\section{Onset of hydrogen reduction at a given gas composition}

A gaseous halide is reduced to the solid element by
\begin{equation}
\mathrm{MX}_n(\mathrm g)+m\,\mathrm H_2(\mathrm g)\rightarrow \mathrm M(\mathrm s)+n\,\mathrm{HX}(\mathrm g),
\qquad m=\frac n2,\qquad \nu=n-1-m=m-1 .
\label{eq:rxn}
\end{equation}
Here $\nu$ is the gain in gas molecules per atom deposited. Take $n\ge 2$, so that $\nu\ge0$.

Premises:
\begin{itemize}
\item The gas is an ideal mixture of these three species, at the temperature $T$ of the solid.
\item The solid is pure M at activity 1. The model contains no other condensed phase.
\item The standard reaction enthalpy $\Delta H$ and entropy $\Delta S$, per mole of M, are positive and independent of $T$. The standard pressure is $p^\circ=1$ bar.
\item Deposition is called allowed when the reaction Gibbs energy $\Delta G$ is negative. This fixes the direction of the reaction and leaves its rate open.
\end{itemize}

Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, with $R$ the gas constant. Summing over \eqref{eq:rxn},
\begin{equation}
\Delta G=\Delta H-T\Delta S+RT\ln Q,\qquad
Q=\frac{(p_{\mathrm{HX}}/p^\circ)^n}{(p_{\mathrm{MX}_n}/p^\circ)\,(p_{\mathrm H_2}/p^\circ)^m}.
\label{eq:dG}
\end{equation}
At fixed partial pressures $\Delta G$ is linear in $T$, with positive intercept $\Delta H$ and slope $-(\Delta S-R\ln Q)$. Deposition is therefore allowed for
\begin{equation}
T>T_{\mathrm{on}}=\frac{\Delta H}{\Delta S-R\ln Q},
\qquad\text{provided}\quad \Delta S>R\ln Q .
\label{eq:onset}
\end{equation}
Consequences:
\begin{itemize}
\item If $\Delta S\le R\ln Q$, then $\Delta G>0$ at every temperature and there is no onset.
\item Below $T_{\mathrm{on}}$ the reverse reaction, etching of M by HX, is allowed.
\item $T_{\mathrm{on}}$ increases with $Q$. Removing HX at fixed reactant pressures lowers an existing onset, whether $Q$ is above or below 1.
\item The onset lies below $T_0=\Delta H/\Delta S$ if $Q<1$, and above it if $Q>1$.
\end{itemize}

Describe the gas by its total pressure $P$, its HX mole fraction $y$ and the ratio $\rho=p_{\mathrm H_2}/p_{\mathrm{MX}_n}$:
\begin{equation}
p_{\mathrm{HX}}=yP,\qquad p_{\mathrm{MX}_n}=\frac{(1-y)P}{1+\rho},\qquad p_{\mathrm H_2}=\frac{\rho\,(1-y)P}{1+\rho}.
\label{eq:partial}
\end{equation}

\paragraph{Model system.} The setting is TaCl$_5$ in H$_2$ at $P=10$ mbar, so $n=5$, $m=5/2$, $\nu=3/2$. It is represented by a model pentachloride with the assumed values $\Delta H=300$ kJ/mol and $\Delta S=240$ J/(mol K). All numbers below belong to this model and are not data for tantalum. The reference gas has $y=0.01$ and $\rho=100$. For it $Q=1.07 \times 10^{-11}$ and $T_{\mathrm{on}}=666.7$ K, against $T_0=1250$ K.

\section{Dimensional analysis}

Eight quantities enter: $T_{\mathrm{on}}$, $\Delta H$, $\Delta S$, $R$, three partial pressures and $p^\circ$. They carry three independent dimensions: temperature, molar energy and pressure. Buckingham's theorem leaves five groups. With
\begin{equation}
\theta=\frac{\Delta H}{R},\qquad s=\frac{\Delta S}{R},
\end{equation}
these are $T_{\mathrm{on}}/\theta$, $s$ and the three ratios $p_i/p^\circ$. Equation \eqref{eq:onset} joins the last four into one number $D$:
\begin{equation}
T_{\mathrm{on}}=\frac{\theta}{D},\qquad D=s-\ln Q .
\label{eq:D}
\end{equation}
The enthalpy sets the temperature scale and has no regimes of its own: $T_{\mathrm{on}}\propto\Delta H$ for all $\Delta H>0$. The model has $\theta=3.61 \times 10^{4}$ K and $s=28.9$, and the reference gas has $D=54.1$.

\paragraph{Change of standard state.} Replace $p^\circ$ by $\lambda p^\circ$. The standard molar entropy of each ideal gas falls by $R\ln\lambda$, and its enthalpy is unchanged. Hence
\begin{equation}
s\to s-\nu\ln\lambda,\qquad \ln Q\to\ln Q-\nu\ln\lambda,\qquad D\to D .
\end{equation}
So $T_{\mathrm{on}}$ is independent of the convention. For $\nu\neq0$, both $T_0$ and the condition $Q<1$ depend on it.

\paragraph{Thermal scale of the onset.} From \eqref{eq:dG} and \eqref{eq:D},
\begin{equation}
\frac{\Delta G}{RT}=\frac{\theta}{T}-D=D\left(\frac{T_{\mathrm{on}}}{T}-1\right).
\label{eq:drive}
\end{equation}
For $D>1$ the driving force $-\Delta G$ reaches $RT$ at $T=\theta/(D-1)$. The overheating $T_{\mathrm{on}}/(D-1)$ thus separates weak from strong driving. For the reference gas it is $12.5$ K.

\section{Regimes of the reaction quotient}

Put $u=(\ln Q)/s$. Then
\begin{equation}
\frac{T_{\mathrm{on}}}{T_0}=\frac{1}{1-u},\qquad u<1 .
\label{eq:master}
\end{equation}
At fixed $Q<1$, large $s$ means small $|u|$ and small $s$ means large $|u|$. The regimes of $u$ are therefore also those of the entropy.

\paragraph{Small $|u|$.} The standard entropy dominates $D$. The geometric series gives
\begin{equation}
T_{\mathrm{on}}=T_0\left[1+u+O(u^2)\right].
\label{eq:smallu}
\end{equation}
Since $(1+u)(1-u)=1-u^2$, the two-term form lies below $T_{\mathrm{on}}$ by the fraction $u^2$.

\paragraph{Large negative $u$.} The term $-\ln Q$ dominates $D$. Expanding in $1/|u|$,
\begin{equation}
T_{\mathrm{on}}=\frac{\theta}{|\ln Q|}\left[1-\frac{1}{|u|}+O(u^{-2})\right].
\label{eq:largeu}
\end{equation}
The leading term does not contain $\Delta S$. The two-term form lies below $T_{\mathrm{on}}$ by the fraction $1/u^2$. As $Q\to0$ the onset tends to zero as an inverse logarithm.

\paragraph{Crossover.} The leading terms of \eqref{eq:smallu} and \eqref{eq:largeu} meet at $u=-1$, where each is twice the onset:
\begin{equation}
Q_\times=e^{-s},\qquad T_{\mathrm{on}}(Q_\times)=\frac{T_0}{2}.
\end{equation}
In the model $Q_\times=2.91 \times 10^{-13}$ and $T_0/2=625$ K. The reference gas has $u=-0.875$, near this crossover. There \eqref{eq:smallu} falls short by $77$ percent, so the numbers below use the full form \eqref{eq:D}.

\paragraph{The pole, $u\to1$.} The onset diverges at $Q_\infty=e^{s}$, which is $3.44 \times 10^{12}$ in the model. Write $Q=Q_\infty(1-\delta)$. Then $D=-\ln(1-\delta)=\delta+\delta^2/2+\dots$ and
\begin{equation}
T_{\mathrm{on}}=\frac{\theta}{\delta}\left[1-\frac{\delta}{2}+O(\delta^2)\right].
\end{equation}
The equilibrium constant is $K=\exp(s-\theta/T)$, and $\Delta G=RT\ln(Q/K)$. It rises with $T$ towards $e^s$, so heating cannot bring $K$ above a quotient $Q\ge Q_\infty$.

\paragraph{Expansion about a chosen gas.} Let a gas have the values $Q_1$, $D_1>0$ and onset $T_1$. Then $D=D_1-\ln(Q/Q_1)$, so
\begin{equation}
\frac{T_{\mathrm{on}}}{T_1}=\frac{1}{1-u_1},\qquad u_1=\frac{\ln(Q/Q_1)}{D_1}.
\label{eq:recentre}
\end{equation}
This has the form of \eqref{eq:master}, with the same three regimes, and $u_1$ is independent of $p^\circ$. From here on the index 1 denotes the reference gas.

\section{Local scaling exponents}

The logarithmic differential of \eqref{eq:D} is
\begin{equation}
d\ln T_{\mathrm{on}}=d\ln\Delta H+\frac1D\left(n\,d\ln p_{\mathrm{HX}}-d\ln p_{\mathrm{MX}_n}-m\,d\ln p_{\mathrm H_2}-ds\right).
\label{eq:exponents}
\end{equation}
Each pressure exponent is a signed stoichiometric coefficient divided by $D$. At the reference gas the exponents are $0.0924$ for HCl, $-0.0185$ for the halide and $-0.0462$ for hydrogen. Halving $p_{\mathrm{HX}}$ has the same effect as multiplying $p_{\mathrm H_2}$ by 4, or $p_{\mathrm{MX}_n}$ by $2^n$.

Finite changes add in the reciprocal temperature:
\begin{equation}
\frac{1}{T_{\mathrm{on}}}-\frac{1}{T_1}=-\frac1\theta\ln\frac{Q}{Q_1}.
\label{eq:recip}
\end{equation}
Each tenfold cut in $p_{\mathrm{HX}}$ at fixed reactant pressures adds $n\ln10/\theta$ to $1/T_{\mathrm{on}}$. From the reference gas, one such cut gives $549.7$ K and two give $467.7$ K. To halve the onset, $D$ must be doubled. This takes a factor $e^{-D_1/n}=1.99 \times 10^{-5}$ in $p_{\mathrm{HX}}$.

The assumed parameters act through \eqref{eq:onset}. Raising $\Delta H$ by $10$ kJ/mol raises the reference onset by $22.2$ K. Raising $\Delta S$ by $10$ J/(mol K) lowers it by $14.5$ K.

\section{Total pressure, HX fraction and mixing ratio}

Insert \eqref{eq:partial} into $Q$, with $\Pi=P/p^\circ$. The three variables separate:
\begin{equation}
Q=\Pi^{\nu}\;\frac{y^n}{(1-y)^{m+1}}\;\frac{(1+\rho)^{m+1}}{\rho^{m}} .
\label{eq:Qsep}
\end{equation}
Each is varied in turn, with the other two held fixed.

\subsection{Total pressure}

Here $Q\propto P^\nu$. For a dihalide $\nu=0$, and the onset is independent of $P$. For $n>2$, lowering $P$ lowers the onset. Equation \eqref{eq:recentre} applies with $u_1=(\nu/D_1)\ln(P/P_1)$:
\begin{equation}
T_{\mathrm{on}}=T_1\left[1+\frac{\nu}{D_1}\ln\frac{P}{P_1}+O(u_1^2)\right].
\label{eq:Plin}
\end{equation}
The low-pressure crossover and the pole of the ideal-gas formula lie at $P=P_1e^{\mp D_1/\nu}$. In the model they are $15.7$ decades below and above $P_1$.

The full formula gives $591.2$ K at $0.1$ mbar and $764.2$ K at $1000$ mbar. Between these pressures $|u_1|\le0.128$. The two-term form \eqref{eq:Plin} is then low by at most $1.6$ percent.

\subsection{HX fraction}

Write $A=\Pi^\nu(1+\rho)^{m+1}\rho^{-m}$, so that
\begin{equation}
D=s-\ln A-n\ln y+(m+1)\ln(1-y).
\label{eq:Dy}
\end{equation}
At the reference $P$ and $\rho$, $A=0.104$.

\paragraph{Small $y$.} Use $\ln(1-y)=-y+O(y^2)$:
\begin{equation}
T_{\mathrm{on}}=\frac{\theta}{D_y}\left[1+\frac{(m+1)\,y}{D_y}+O(y^2)\right],
\qquad D_y=s-\ln A-n\ln y .
\label{eq:smally}
\end{equation}
The correction is positive because HX displaces the reactants. At leading order $Q\propto y^nP^\nu$, so one decade in $y$ is worth $n/\nu$ decades in $P$. For $n=5$ this ratio is $10/3$.

\paragraph{Large $y$.} Put $w=1-y$. Then $D=s-\ln A+(m+1)\ln w+nw+O(w^2)$. The onset diverges at $D=0$, that is at $w^{m+1}=Ae^{-s}(1-w)^n$. One iteration, for small $w_0$, gives
\begin{equation}
w_\infty=w_0\left[1-\frac{n\,w_0}{m+1}+O(w_0^2)\right],
\qquad w_0=\left(Ae^{-s}\right)^{1/(m+1)} .
\end{equation}
A gas with a reactant fraction below $w_\infty$ deposits at no temperature. In the model $w_\infty=1.37 \times 10^{-4}$.

\paragraph{Crossover.} The slope
\begin{equation}
\frac{\partial\ln Q}{\partial y}=\frac ny+\frac{m+1}{1-y}
\end{equation}
has one term from the product and one from the loss of reactants. They are equal at $y_\times=n/(n+m+1)$, which is $0.588$ for $n=5$. The model reaches $Q=1$, and hence $T_{\mathrm{on}}=T_0$, at $y=0.691$.

The onset climbs slowly through the decades of small $y$ and turns steeply upward near $y_\times$, where the loss of reactants takes over. The figure shows the full onset from \eqref{eq:Dy} at $\rho=100$ for $P=0.1$, $10$ and $1000$ mbar; the lower pressure gives the lower onset at every $y$. The one-term form $\theta/D_y$, drawn for $10$ mbar, follows the full curve closely up to $y\approx0.1$ but misses the upturn.

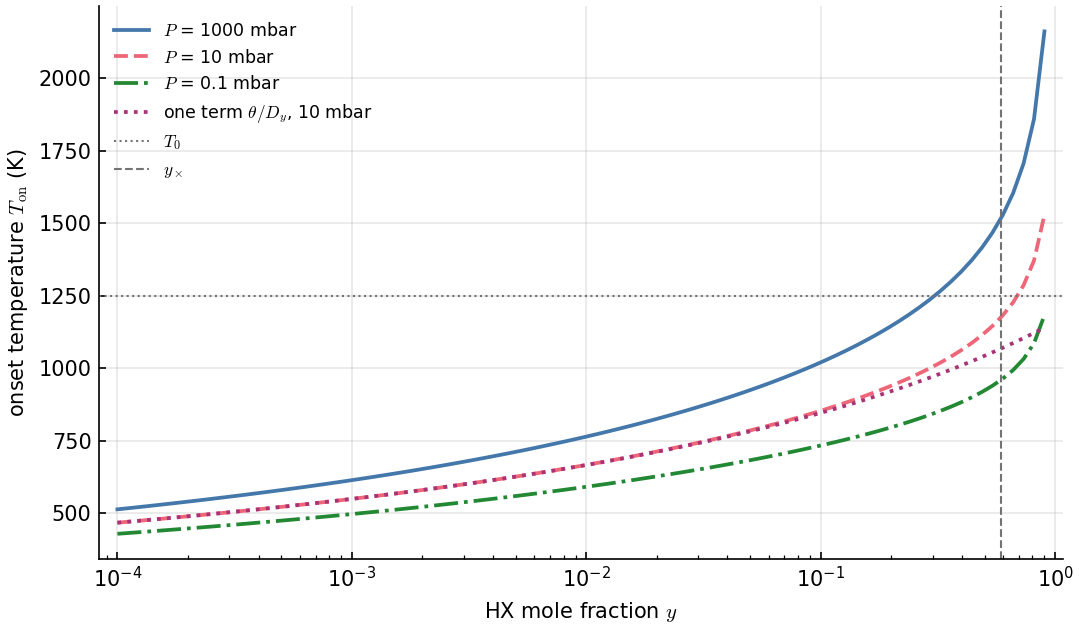

The table compares the one-term and two-term forms of \eqref{eq:smally} with the full onset, at the reference $P$ and $\rho$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$y$ & $\ln Q$ & one term (K) & two terms (K) & $T_{\mathrm{on}}$ (K)\\
\hline
$1 \times 10^{-4}$ & $-48.32$ & $467.5$ & $467.5$ & $467.5$\\
$0.01$ & $-25.26$ & $666.2$ & $666.6$ & $666.7$\\
$0.1$ & $-13.41$ & $846.1$ & $853.0$ & $853.5$\\
$0.5$ & $-3.31$ & $1043$ & $1096$ & $1121$\\
$0.9$ & $5.26$ & $1140$ & $1253$ & $1529$\\
\hline
\end{tabular}
\end{center}

\subsection{Mixing ratio}

The ratio $\rho$ enters $\ln Q$ through $f(\rho)=(m+1)\ln(1+\rho)-m\ln\rho$, with the limits
\begin{equation}
f=\begin{cases}
-m\ln\rho+(m+1)\rho+O(\rho^2), & \rho\ll1,\\[2pt]
\ln\rho+(m+1)/\rho+O(\rho^{-2}), & \rho\gg1 .
\end{cases}
\end{equation}
The onset rises at both ends: hydrogen is scarce at one and halide at the other. The two leading terms cross at $\rho=1$.

The derivative $df/d\ln\rho=(\rho-m)/(1+\rho)$ changes sign once, at $\rho=m$. At fixed $P$ and $y$ the stoichiometric mixture therefore has the lowest onset. The second derivative there is $m/(m+1)$, so
\begin{equation}
T_{\mathrm{on}}=T_{\min}\left[1+\frac{m}{2(m+1)}\,\frac{T_{\min}}{\theta}\,\ln^2\frac{\rho}{m}+O\!\left(\ln^3\frac{\rho}{m}\right)\right].
\label{eq:min}
\end{equation}
At the reference $P$ and $y$, $T_{\min}=636.7$ K. This is $30.0$ K below the onset at $\rho=100$.

\section{HX produced by the reaction}

Take a feed of one mole of halide and $r$ moles of hydrogen, free of HX, reacting at fixed $P$. At conversion $\xi$ the gas holds $1-\xi$ moles of halide, $r-m\xi$ of hydrogen and $n\xi$ of HX. The total is $N=1+r+\nu\xi$, and
\begin{equation}
Q(\xi)=\frac{(n\xi)^n\,\Pi^\nu}{(1-\xi)\,(r-m\xi)^m\,(1+r+\nu\xi)^\nu},
\qquad 0<\xi<\min(1,r/m).
\label{eq:Qxi}
\end{equation}
Its logarithmic slope is
\begin{equation}
\frac{d\ln Q}{d\xi}=\frac n\xi+\frac{1}{1-\xi}+\frac{m^2}{r-m\xi}-\frac{\nu^2}{N}.
\label{eq:slope}
\end{equation}
This is $\sum_i\nu_i^2/N_i-(\sum_i\nu_i)^2/\sum_iN_i$, with $\nu_i$ the signed coefficients and $N_i$ the amounts of the gases. It is positive by the Cauchy--Schwarz inequality, and strictly so because the $\nu_i$ differ in sign.

Thus $Q$ rises monotonically from 0 to $\infty$, and $Q(\xi)=K(T)$ has one root at each $T>0$. An HX-free feed has no positive threshold temperature, and its onset must be defined by a stated conversion. Where $\ln Q(\xi)<s$, the temperature $\theta/[s-\ln Q(\xi)]$ is the one at which $\xi$ is the equilibrium conversion. For $r=100$ at $10$ mbar:
\begin{center}
\begin{tabular}{cccccc}
\hline
$\xi$ & $0.01$ & $0.10$ & $0.50$ & $0.90$ & $0.99$\\
$T_{\mathrm{on}}$ (K) & $521.6$ & $626.8$ & $737.7$ & $813.6$ & $868.1$\\
\hline
\end{tabular}
\end{center}

\subsection{Small conversion}

For $\xi\ll\min(1,r/m)$, expand \eqref{eq:Qxi}:
\begin{equation}
Q=B\,\xi^n\left[1+b\xi+O(\xi^2)\right],\qquad
B=\frac{n^n\Pi^\nu}{r^m(1+r)^\nu},\qquad
b=1+\frac{m^2}{r}-\frac{\nu^2}{1+r}.
\end{equation}
Set $Q=K$, take the $n$th root and iterate once:
\begin{equation}
\xi=\xi_0\left[1-\frac{b}{n}\,\xi_0+O(\xi_0^2)\right],\qquad
\xi_0=\left(\frac KB\right)^{1/n}\propto P^{-\nu/n}\,e^{-\theta/(nT)} .
\label{eq:xilow}
\end{equation}
The conversion follows a van 't Hoff law with apparent enthalpy $\Delta H/n$, which is $60$ kJ/mol in the model. At $600$ K the leading term is $0.06112$ and the two-term form is $0.06034$. The numerical root is $0.06033$.

\subsection{Nearly complete conversion}

Let $r>m$ and $\varepsilon=1-\xi$. The hydrogen left is $(r-m)+m\varepsilon$, and $N=r+m-\nu\varepsilon$. For $\varepsilon\ll\min[1,(r-m)/m]$,
\begin{equation}
Q=\frac C\varepsilon\left[1-c\,\varepsilon+O(\varepsilon^2)\right],\qquad
C=\frac{n^n\Pi^\nu}{(r-m)^m(r+m)^\nu},\qquad
c=n+\frac{m^2}{r-m}-\frac{\nu^2}{r+m}.
\end{equation}
Setting $Q=K$ gives
\begin{equation}
\varepsilon=\varepsilon_0\left[1-c\,\varepsilon_0+O(\varepsilon_0^2)\right],\qquad
\varepsilon_0=\frac CK\propto P^{\nu}\,e^{\theta/T} .
\label{eq:xihigh}
\end{equation}
The unreacted fraction falls with the full enthalpy $\Delta H$, and $\varepsilon_0$ tends to the floor $Ce^{-s}$ as $T\to\infty$. At $900$ K the leading term is $0.002407$ and the two-term form is $0.002377$. The numerical root is $0.002378$.

\subsection{Crossover and width}

The leading term of \eqref{eq:xilow} reaches 1 at $K=B$, and that of \eqref{eq:xihigh} at $K=C$. Since $C/B=1+(n-1)/r+O(r^{-2})$, the two points merge at large $r$. In that limit the equilibrium condition and the crossover temperature, for $s>\ln B$, are
\begin{equation}
\frac{\xi^n}{1-\xi}=\frac KB,\qquad T_\times=\frac{\theta}{s-\ln B}.
\label{eq:collapse}
\end{equation}
All pressures and feed ratios then fall on one curve of $\xi$ against $K/B$. At $T_\times$ the conversion solves $\xi^n+\xi=1$, which gives $0.755$ for $n=5$. The model feed has $B=3.08 \times 10^{-8}$ and $T_\times=781.6$ K, where the full equation \eqref{eq:Qxi} gives $\xi=0.752$.

Let $T_a$ and $T_b$ be the temperatures for $\xi=1/10$ and $\xi=9/10$. Between them $\xi^n/(1-\xi)$ grows by $9^{n+1}$, so at large $r$
\begin{equation}
\theta\left(\frac1{T_a}-\frac1{T_b}\right)=(n+1)\ln9 .
\end{equation}
This width in $1/T$ is independent of $\Delta S$, $P$ and $r$. The right side is $13.18$. At $r=100$ the left side is $13.22$, and $T_b-T_a=187$ K.

\subsection{Regimes of the feed ratio}

\paragraph{Large $r$.} Expand \eqref{eq:Qxi} at fixed $\xi$, using $m+\nu=m^2-\nu^2=n-1$:
\begin{equation}
Q=\frac{(n\xi)^n\,\Pi^\nu}{(1-\xi)\,r^{\,n-1}}\left[1+\frac{(n-1)\xi-\nu}{r}+O(r^{-2})\right].
\end{equation}
At leading order each decade of $r$ adds $(n-1)\ln10/\theta$ to $1/T_{\mathrm{on}}$. For half conversion the full formula gives $910.8$ K at $r=10$, $737.7$ K at $r=100$ and $620.7$ K at $r=1000$.

Excess hydrogen thus lowers the onset at fixed conversion, while it raises the onset at fixed $y$. Both trends follow from $Q\propto y^n\rho$, the form of \eqref{eq:Qsep} at small $y$ and large $\rho$. At fixed conversion $\rho\propto r$, but the HX is diluted as $y\propto1/r$, and the product scales as $r^{1-n}$.

\paragraph{Small $r$.} For $r<m$ hydrogen is the limiting reactant. Use its conversion $\eta=m\xi/r$, so that $n\xi=2\eta r$. At fixed $\eta$,
\begin{equation}
Q=\frac{(2\eta)^n\,\Pi^\nu\,r^m}{(1-\eta)^m}\left\{1+\left[(1-\nu)\eta-\nu\right]r+O(r^2)\right\}.
\end{equation}
The onset for a given hydrogen conversion tends to zero as $\theta/(m|\ln r|)$. The deposit per mole of halide, $\xi=\eta r/m$, vanishes with $r$.

\paragraph{Crossover.} The limiting reactant changes at $r=m$. There both reactants run out together, so $Q\propto\varepsilon^{-(m+1)}$ and $\varepsilon\propto K^{-1/(m+1)}$ at small $\varepsilon$. For a small excess, $0<r-m\ll m$, the two parts of the remaining hydrogen, $r-m$ and $m\varepsilon$, are equal at
\begin{equation}
\varepsilon_\times=\frac{r-m}{m}.
\end{equation}
The law $Q\propto\varepsilon^{-(m+1)}$ holds for $\varepsilon_\times\ll\varepsilon\ll1$, and $Q\propto\varepsilon^{-1}$ for $\varepsilon\ll\varepsilon_\times$.

\section{Leading correction from a reaction heat capacity}

Replace the premise of constant enthalpy and entropy by a constant reaction heat capacity $\Delta C_p=\gamma R$. Let $\Delta H$ and $\Delta S$ be the values at a temperature $T_r$. Kirchhoff's relations give
\begin{equation}
\Delta H(T)=\Delta H+\Delta C_p\,(T-T_r),\qquad
\Delta S(T)=\Delta S+\Delta C_p\ln\frac{T}{T_r}.
\end{equation}
Equation \eqref{eq:drive} becomes
\begin{equation}
\frac{\Delta G}{RT}=\frac\theta T-D+\gamma\,g\!\left(\frac{T_r}{T}\right),\qquad g(z)=1-z+\ln z .
\label{eq:cp}
\end{equation}
Its temperature derivative is $-\Delta H(T)/(RT^2)$. It therefore has at most one zero in an interval where $\Delta H(T)>0$.

Linearise about $T_{\mathrm{on}}=\theta/D$, where $\theta/T$ has the slope $-D/T_{\mathrm{on}}$. The zero moves by
\begin{equation}
\frac{\delta T}{T_{\mathrm{on}}}=\frac{\gamma}{D}\,g\!\left(\frac{T_r}{T_{\mathrm{on}}}\right)+O(\gamma^2).
\label{eq:shift}
\end{equation}
Since $\ln z<z-1$ for $z\ne1$, $g$ is negative there, and the shift has the sign opposite to $\Delta C_p$. Near $z=1$, $g=-(z-1)^2/2+O[(z-1)^3]$. The shift is thus of second order in the distance between $T_r$ and the onset.

Take the assumed values $\Delta C_p=-25$ J/(mol K) and $T_r=1000$ K. For the reference gas, \eqref{eq:shift} gives $\delta T=3.50$ K, and the numerical zero of \eqref{eq:cp} gives $3.42$ K. By \eqref{eq:exponents}, the same first-order shift results from multiplying $p_{\mathrm{HX}}$ by $e^{\gamma g/n}=1.06$.